# Reading a band gap from the colour of a map

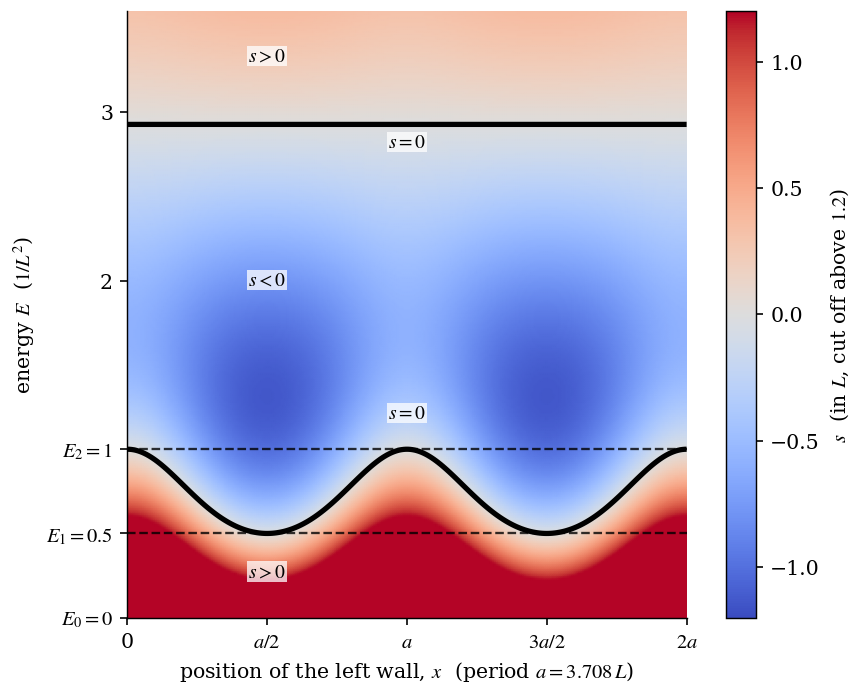

A particle moves in a one-dimensional model crystal whose exactly solvable potential has a single open gap, between $E_1$ and $E_2$. Units are such that $\hbar^2/2m_0=1$, with $m_0$ the particle's mass; $L$ is the unit of length.

Start a solution of the Schrödinger equation at $x$ with value 0 and slope 1. Its value one period $a$ later is $s(x,E)$, the colour on the map. Where $s=0$, the solution fits between hard walls at $x$ and $x+a$.

The matrix $T$ carries value and slope across one period. It has determinant 1 and trace $\Delta(E)$, and waves propagate where $|\Delta|\le 2$. A small rise in energy bends the solution slightly in every slice of the crystal, and the effects add up in the trace to

$$\frac{d\Delta}{dE}=-\int_0^a s(x,E)\,dx .$$

So the average colour of a horizontal row gives the slope of $\Delta$.

**Problem.** Given $\Delta(E_0)=2$ and $\Delta(E_1)=\Delta(E_2)=-2$:

(a) Why does the wavy black line mark a gap, while the straight one does not?  
(b) At which energy in the gap does a wave die out fastest?  
(c) What must the average of $s$ be between $E_2$ and the straight line?

## Solution

**(a)** Move a ruler up the map, keeping it horizontal. Between $E_0$ and $E_1$ it crosses only positive $s$, so $\Delta$ falls, reaching $-2$ at $E_1$. Between the dashed lines it crosses both signs. Near $E_1$ the positive part wins and $\Delta$ keeps falling, below $-2$. Near $E_2$ the negative part wins and $\Delta$ climbs back. This excursion beyond $-2$ is the gap.

Above $E_2$ the whole row is negative, and $\Delta$ rises until the ruler lies on the straight line. There $s=0$ for every $x$: wherever a solution has a node, it has another one period later, so translation merely multiplies it by a number. This holds for solutions with nodes at many different places, hence for more than two directions in the plane of value and slope. A $2\times2$ matrix that does this is a multiple of the identity, and determinant 1 leaves $T=\pm1$. Since $\Delta$ has been rising from $-2$, it must now be $+2$.

Just above the line the row is positive throughout, so $\Delta$ falls again. It has touched $+2$ without passing it: two bands meet, and the gap is closed.

**(b)** Inside the gap, $|\Delta|=2\cosh(qa)$, where $q$ is the decay rate of the wave. Decay is fastest where $\Delta$ turns, which is the row whose positive and negative parts cancel.

Let $\mu(x)$ be the height of the wavy line. In this crystal, $s$ varies along a row in proportion to $\mu(x)-E$. The cancellation therefore occurs at

$$E_*=\frac1a\int_0^a\mu(x)\,dx ,$$

the average height of the wavy line. Four equally spaced readings suffice for so smooth a periodic curve. Two are the crest and the trough; the other two are equal by symmetry, so read the height halfway between $0$ and $a/2$:

$$E_*\approx\frac{1+0.5+2\,\mu(a/4)}{4}\approx0.73\,/L^2 .$$

This lies a little below the middle of the gap, and the shape of the line shows why: its crests are narrower than its troughs, so more of its length lies low. An average over hard-wall levels has located the strongest attenuation in a crystal without walls.

**(c)** From $E_2$ to the straight line, $\Delta$ climbs from $-2$ to $+2$, a rise of 4. The straight line stands near $2.9\,/L^2$, so the strip is about $1.9\,/L^2$ high. Over one period its average colour must be

$$\bar s\approx-\frac{4}{3.7\times1.9}\,L\approx-0.57\,L .$$

Find this shade on the colour bar, then on the map. The dark cores are deeper; the region near the straight line and the pale patches just above the crests are shallower, as an average requires. The lowest band has to produce a change of 4 as well, but its strongest reds are cut off at $1.2\,L$, so the blue strip is the better place for this check.